# How large a box lets the electron out?

In the local density approximation (LDA), the last electron of H⁻ also repels itself. Far from the ion it meets a potential $+1/r$ (Hartree atomic units) that the real ion lacks, and its level is positive, held only by a barrier. Freeze this potential, enclose it in a hard sphere of radius $R$, and a second kind of level appears: one that lives outside the barrier. The solid curve gives its energy when only the tail is kept.

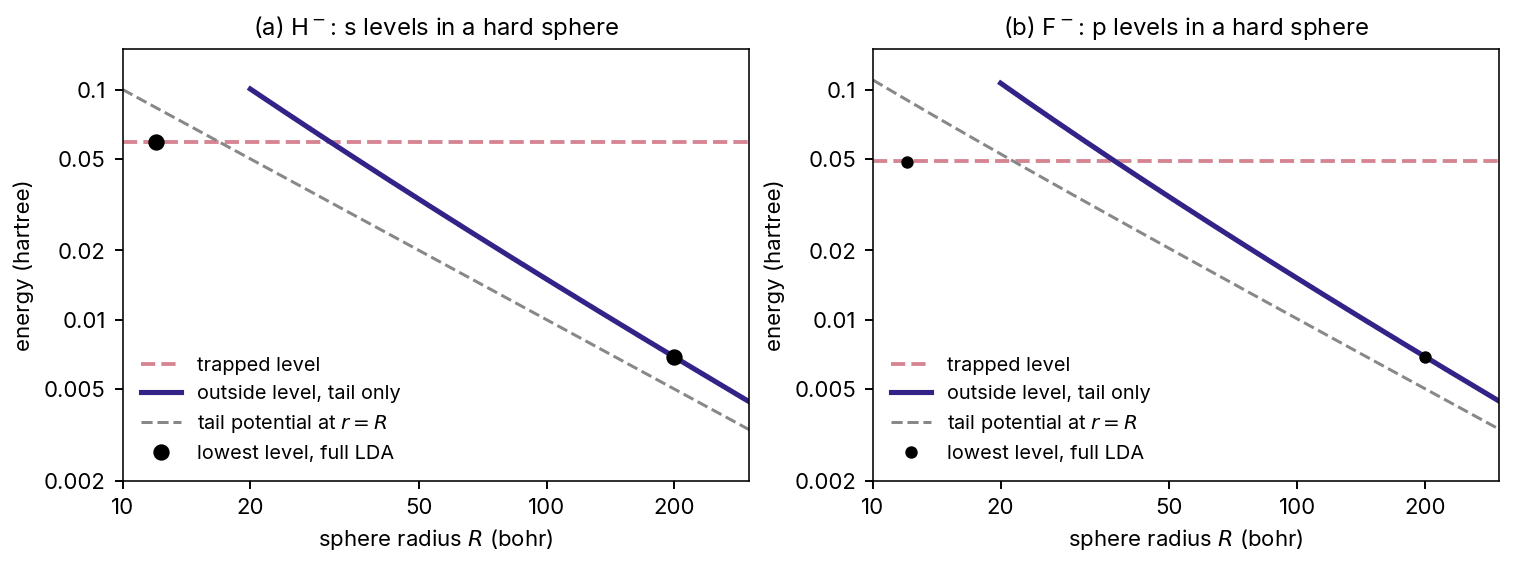

## Exercise

In panel (a), the solid curve crosses the trapped level. In any larger sphere, the lowest s level lies outside the barrier.

Now take a hypothetical doubly charged anion. In LDA its tail is $+2/r$. Suppose that its trapped s level lies at 0.08 hartree.

1. Estimate the radius beyond which its outside level is the lower one. No new calculation of levels is needed.
2. A singly charged anion has a trapped s level at the same 0.08 hartree. By what factor do the two radii differ, and why is it not a whole number?

## Solution

**1.** For a tail $\lambda/r$, the radial function $u(r)$ of an s level with energy $E$ obeys

$$-\tfrac12u''+\frac{\lambda}{r}\,u=E\,u,\qquad u(0)=u(R)=0.$$

Measure length by $x=\lambda r$. Both terms on the left then carry a factor $\lambda^2$, and the wall sits at $x=\lambda R$. Hence

$$E_\lambda(R)=\lambda^2E_1(\lambda R),$$

where $E_1$ is the solid curve in panel (a). One curve serves every tail strength.

With $\lambda=2$, the condition $4E_1(2R)=0.08$ becomes $E_1(2R)=0.02$. Follow the 0.02 tick across to the solid curve and go down: $2R\approx78$, so $R\approx39$ bohr.

Dropping the ion's core is an approximation. For H⁻ it works well at $R=200$, where the black point from the full LDA potential lies on the curve.

**2.** For the single charge, read the same curve directly at 0.08: $R\approx24$ bohr. The factor is $39/24\approx1.6$.

Two limits enclose this value. If the energy were only the tail potential at the wall, $\lambda/R$, doubling $\lambda$ would double the radius. If it were only the kinetic energy of confinement, $\pi^2/(2R^2)$, the tail strength would not matter and the factor would be 1.

The slope of the solid curve shows the same mixture. It is steeper than the dashed grey line, which falls as $1/R$, but less steep than $1/R^2$. Towards large $R$ the two lines become more nearly parallel: repulsion takes over from confinement. For a lower trapped level, the crossings move to larger spheres and the factor moves closer to 2.